# Solution key: the copper–mercurous sulfate cell as a probe of copper sulfate activity

## Question and conventions

The cell is

$$\mathrm{Cu(s)\,|\,CuSO_4,\ H_2SO_4\ (aq)\,|\,Hg_2SO_4(s)\,|\,Hg(l)}$$

with identical copper leads at both terminals. The bath contains 0.25 M copper sulfate and 1.8 M sulfuric acid at 298.15 K.

(a) Derive the cell voltage from the equilibria at the two electrodes.
(b) Derive it again from the electrical work of the whole cell.
(c) State what each derivation assumes.
(d) Find the change in copper sulfate activity from a change in voltage.

**Voltage.** $E$ is the potential of the mercury terminal minus that of the copper terminal, at zero current.

**Activities.** For each dissolved ion, $\mu_i=\mu_i^\circ+RT\ln a_i$, on the concentration scale with $c^\circ=1$ M. The symbol $a(\mathrm{SO_4^{2-}})$ refers to the free sulfate ion, not to hydrogen sulfate. Standard potentials $\mu_i^\circ$ belong to the working temperature and pressure, which are fixed.

**Electrolyte.** The solubility of $\mathrm{Hg_2SO_4}$ is taken in the limit of zero. The solid lies at the mercury, no dissolved mercurous ion reaches the copper, and one solution of uniform composition touches both electrodes. This is the meaning of "junction-free" here.

**Result to be proved.**

$$\boxed{E=E^\circ-\frac{RT}{2F}\ln\left[a(\mathrm{Cu^{2+}})\,a(\mathrm{SO_4^{2-}})\right]}\qquad(1)$$

## (a) First derivation: equilibrium at each electrode

The electrochemical potential of a species with charge number $z_i$ in a phase of inner potential $\phi$ is $\tilde\mu_i=\mu_i+z_iF\phi$.

**Step 1: one potential in the solution.** In linear transport, the current is driven by gradients of $\tilde\mu_i$. The composition is uniform, so every $\nabla\mu_i$ vanishes and the current density is $-\kappa\nabla\phi$, with conductivity $\kappa>0$. At zero current $\nabla\phi=0$. The solution therefore has the same inner potential $\phi$ at both electrodes.

**Step 2: copper electrode.** The equilibrium $\mathrm{Cu\rightleftharpoons Cu^{2+}+2e^-}$ requires

$$\mu_{\mathrm{Cu}}=\mu_{\mathrm{Cu^{2+}}}+2F\phi+2\tilde\mu_e^{L}.$$

Here $L$ denotes the copper terminal. Hence

$$2\tilde\mu_e^{L}=\mu_{\mathrm{Cu}}-\mu_{\mathrm{Cu^{2+}}}-2F\phi.\qquad(2)$$

**Step 3: mercury electrode.** The equilibrium $\mathrm{Hg_2SO_4+2e^-\rightleftharpoons 2Hg+SO_4^{2-}}$ requires

$$\mu_{\mathrm{Hg_2SO_4}}+2\tilde\mu_e^{R}=2\mu_{\mathrm{Hg}}+\mu_{\mathrm{SO_4^{2-}}}-2F\phi.$$

Here $R$, as a superscript, denotes the mercury terminal. Hence

$$2\tilde\mu_e^{R}=2\mu_{\mathrm{Hg}}+\mu_{\mathrm{SO_4^{2-}}}-\mu_{\mathrm{Hg_2SO_4}}-2F\phi.\qquad(3)$$

**Step 4: the terminals.** Electrons are in equilibrium across each contact between an electrode and its lead. The leads have the same chemical composition, so their electron chemical potentials are equal. Their electrochemical potentials differ by the electrical term alone:

$$\tilde\mu_e^{R}-\tilde\mu_e^{L}=-FE.\qquad(4)$$

**Step 5: subtraction.** Subtract (2) from (3). The terms $-2F\phi$ cancel. Equation (4) then gives

$$2FE=\mu_{\mathrm{Cu}}+\mu_{\mathrm{Hg_2SO_4}}-2\mu_{\mathrm{Hg}}-\mu_{\mathrm{Cu^{2+}}}-\mu_{\mathrm{SO_4^{2-}}}.\qquad(5)$$

**Step 6: activities.** The copper, mercury and mercurous sulfate are pure phases, so their chemical potentials are constant at fixed temperature and pressure. Define

$$E^\circ=\frac{\mu_{\mathrm{Cu}}+\mu_{\mathrm{Hg_2SO_4}}-2\mu_{\mathrm{Hg}}-\mu^\circ_{\mathrm{Cu^{2+}}}-\mu^\circ_{\mathrm{SO_4^{2-}}}}{2F}.$$

Insert $\mu_i=\mu_i^\circ+RT\ln a_i$ for the two ions in (5), then divide by $2F$. The two logarithms combine, and (1) follows.

## (b) Second derivation: electrical work of the whole cell

This route uses the Gibbs energy of neutral substances. It needs neither an inner potential nor an equilibrium condition for electrons.

**Step 1: the reaction.** Let the reaction

$$\mathrm{Cu+Hg_2SO_4\rightarrow 2Hg+Cu^{2+}+SO_4^{2-}}$$

advance by $d\xi$. Positive charge $2F\,d\xi$ passes through the external circuit from the mercury terminal to the copper terminal. Against a counter-voltage that balances $E$, the passage is reversible and the cell delivers the work $2FE\,d\xi$. At constant temperature and pressure this work equals the loss of Gibbs energy:

$$2FE\,d\xi=-dG.\qquad(6)$$

**Step 2: the solution.** Describe the solution by the neutral components $\mathrm{CuSO_4}$, $\mathrm{H_2SO_4}$ and water, with chemical potentials $\mu_s$, $\mu_a$ and $\mu_w$. Each is the derivative of the Gibbs energy of the internally equilibrated solution with respect to the amount of that component.

Divide the solution by a plane between the electrodes. Copper ions enter one part and sulfate ions enter the other, while migration carries ions and water through the plane. Each part stays neutral. Its change can therefore be written in the neutral components:

| Component | Gain at the copper side | Gain at the mercury side |
|---|---|---|
| $\mathrm{CuSO_4}$ | $\alpha\,d\xi$ | $(1-\alpha)\,d\xi$ |
| $\mathrm{H_2SO_4}$ | $\beta\,d\xi$ | $-\beta\,d\xi$ |
| Water | $\omega\,d\xi$ | $-\omega\,d\xi$ |

The coefficients $\alpha$, $\beta$ and $\omega$ depend on how the ions and water move. The component potentials are initially equal on both sides, so to first order

$$dG_{\mathrm{solution}}=\left[\alpha\mu_s+(1-\alpha)\mu_s+\beta\mu_a-\beta\mu_a+\omega\mu_w-\omega\mu_w\right]d\xi=\mu_s\,d\xi.\qquad(7)$$

All three transport coefficients have cancelled. No transport number is needed.

**Step 3: the whole cell.** The pure phases lose $d\xi$ of copper and $d\xi$ of mercurous sulfate, and gain $2\,d\xi$ of mercury. With (7),

$$dG=\left(2\mu_{\mathrm{Hg}}+\mu_s-\mu_{\mathrm{Cu}}-\mu_{\mathrm{Hg_2SO_4}}\right)d\xi.$$

Equation (6) becomes

$$2FE=\mu_{\mathrm{Cu}}+\mu_{\mathrm{Hg_2SO_4}}-2\mu_{\mathrm{Hg}}-\mu_s.\qquad(8)$$

**Step 4: hydrogen sulfate.** It remains to express $\mu_s$ through the ions. Add $dn$ of $\mathrm{CuSO_4}$ at fixed amounts of acid and water, and let $d\varepsilon$ of hydrogen sulfate form by $\mathrm{H^++SO_4^{2-}\rightarrow HSO_4^-}$. Then

$$dG=\mu_{\mathrm{Cu^{2+}}}dn+\mu_{\mathrm{SO_4^{2-}}}(dn-d\varepsilon)-\mu_{\mathrm{H^+}}d\varepsilon+\mu_{\mathrm{HSO_4^-}}d\varepsilon.$$

Equilibrium among the dissolved species gives $\mu_{\mathrm{HSO_4^-}}=\mu_{\mathrm{H^+}}+\mu_{\mathrm{SO_4^{2-}}}$. The terms in $d\varepsilon$ cancel, leaving

$$\mu_s=\mu_{\mathrm{Cu^{2+}}}+\mu_{\mathrm{SO_4^{2-}}}.\qquad(9)$$

**Step 5: activity of the salt.** Set $\mu_s^\circ=\mu^\circ_{\mathrm{Cu^{2+}}}+\mu^\circ_{\mathrm{SO_4^{2-}}}$ and define $a_s$ by $\mu_s=\mu_s^\circ+RT\ln a_s$. Equation (9) then gives

$$a_s=a(\mathrm{Cu^{2+}})\,a(\mathrm{SO_4^{2-}}).\qquad(10)$$

Insert this in (8) and collect the constant terms in

$$E^\circ=\frac{\mu_{\mathrm{Cu}}+\mu_{\mathrm{Hg_2SO_4}}-2\mu_{\mathrm{Hg}}-\mu_s^\circ}{2F}.$$

This is the same constant as in part (a), and the result is again (1).

## (c) What each route assumes

**Both routes** assume fixed temperature and pressure, pure solid and liquid phases, identical leads, a uniform electrolyte, and the zero-solubility limit for mercurous sulfate. The two stated half-reactions are the only electrode reactions.

**The first route** also assumes:

- local equilibrium at each electrode and each metal contact;
- linear ion transport with positive conductivity, which makes $\phi$ uniform at zero current;
- separate ionic potentials as intermediate quantities, although $\phi$ cancels from the voltage.

It does not use the hydrogen sulfate equilibrium to obtain (1). That equilibrium enters when the ionic product is identified with the activity of the component $\mathrm{CuSO_4}$.

**The second route** also assumes:

- reversible passage of a small charge, with all of the charge accounted for by the cell reaction;
- a differentiable Gibbs energy of neutral components;
- equilibrium among the dissolved species, used in the definition of $\mu_s$ and in (9).

It does not assume a law of ion transport or a value for any transport coefficient.

## (d) From voltage change to activity

Let bath 1 be the stated bath and bath 2 a comparison bath. Both are measured at the same temperature and pressure with the same pure electrode phases. Subtracting (1) for the two baths removes $E^\circ$:

$$\frac{a_{s,2}}{a_{s,1}}=\exp\left[-\frac{2F(E_2-E_1)}{RT}\right].\qquad(11)$$

A voltage change thus gives a ratio of activity products. An absolute product requires $E^\circ$, or a reference bath of known $a_s$.

At 298.15 K, $RT/2F$ is 12.8 mV. A tenfold rise in $a_s$ lowers $E$ by 29.6 mV.

**Exercise data.** Bath 2 has 0.50 M copper sulfate and the same acid concentration. The made-up reading is a voltage fall of 9.0 mV from bath 1 to bath 2, so $E_2-E_1$ is negative. Equation (11) gives

$$\frac{a_{s,2}}{a_{s,1}}=2.01.$$

**Mean activity coefficient.** Let $c_{\mathrm{Cu}}$ be the total copper concentration and $c_{\mathrm S}$ the total sulfate concentration, with hydrogen sulfate included. Define $\gamma_\pm$ by

$$a_s=\gamma_\pm^2\,\frac{c_{\mathrm{Cu}}\,c_{\mathrm S}}{(c^\circ)^2}.$$

Each formula unit of copper sulfate and of sulfuric acid supplies one sulfate, so $c_{\mathrm S}$ is the sum of their concentrations.

| Bath | $c_{\mathrm{Cu}}$ / M | $c_{\mathrm S}$ / M | $c_{\mathrm{Cu}}c_{\mathrm S}$ / M² |
|---|---|---|---|
| 1 | 0.25 | 2.05 | 0.512 |
| 2 | 0.50 | 2.30 | 1.15 |

The concentration product rises by a factor of 2.24. At constant $\gamma_\pm$ the voltage would fall by 10.4 mV. The stated fall is smaller, so $\gamma_\pm$ is lower in bath 2:

$$\frac{\gamma_{\pm,2}}{\gamma_{\pm,1}}=\sqrt{\frac{a_{s,2}/a_{s,1}}{(c_{\mathrm{Cu}}c_{\mathrm S})_2/(c_{\mathrm{Cu}}c_{\mathrm S})_1}}=0.948.$$

The voltage fall $E_1-E_2$ expected at constant $\gamma_\pm$ is plotted against the copper sulfate concentration of bath 2, with bath 1 fixed at 0.25 M copper sulfate, 1.8 M sulfuric acid in both baths, and a temperature of 298.15 K. The made-up reading at 0.50 M lies 1.4 mV below the curve, which is the mark of the lower $\gamma_\pm$ in bath 2.

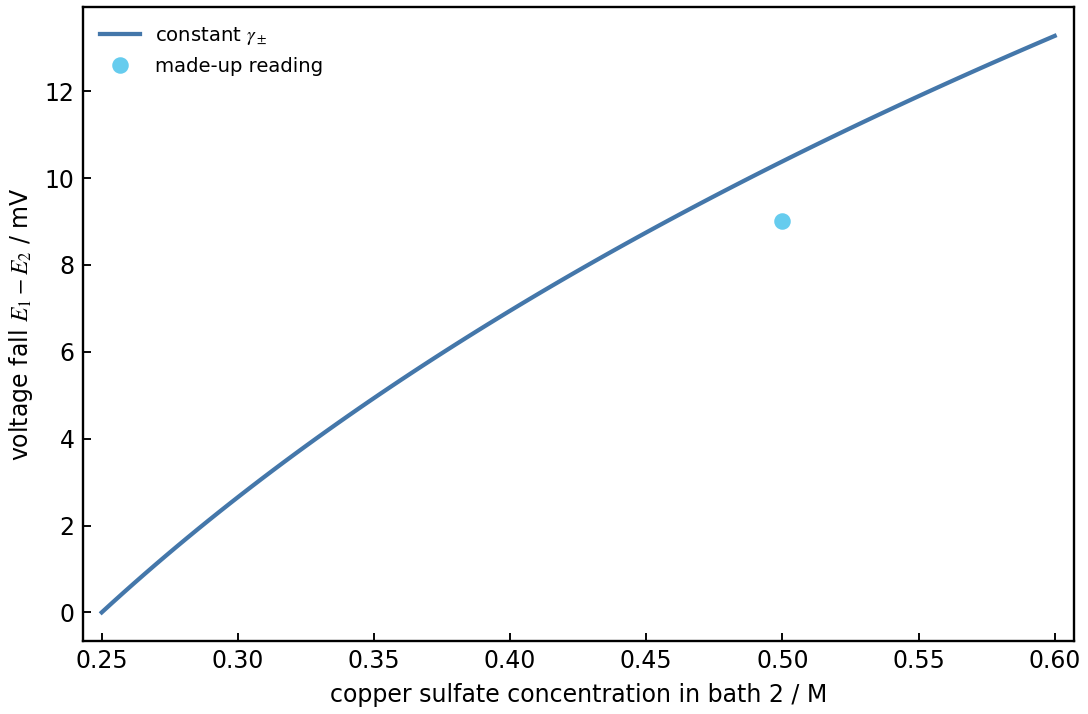

**Reading error.** If the true fall is 0.1 mV larger than the reading, the true activity ratio is 0.78 % larger than the calculated one.

**No single-ion assumption.** Multiply the assigned copper-ion activity ratio by any positive factor $\lambda$ and divide the sulfate-ion ratio by $\lambda$. Their product, and hence the voltage change, stays the same. The cell therefore determines the activity ratio of the neutral salt without a division into ionic parts. For the same reason, a voltage fall by itself does not distinguish a rise in copper-ion activity from a rise in sulfate-ion activity.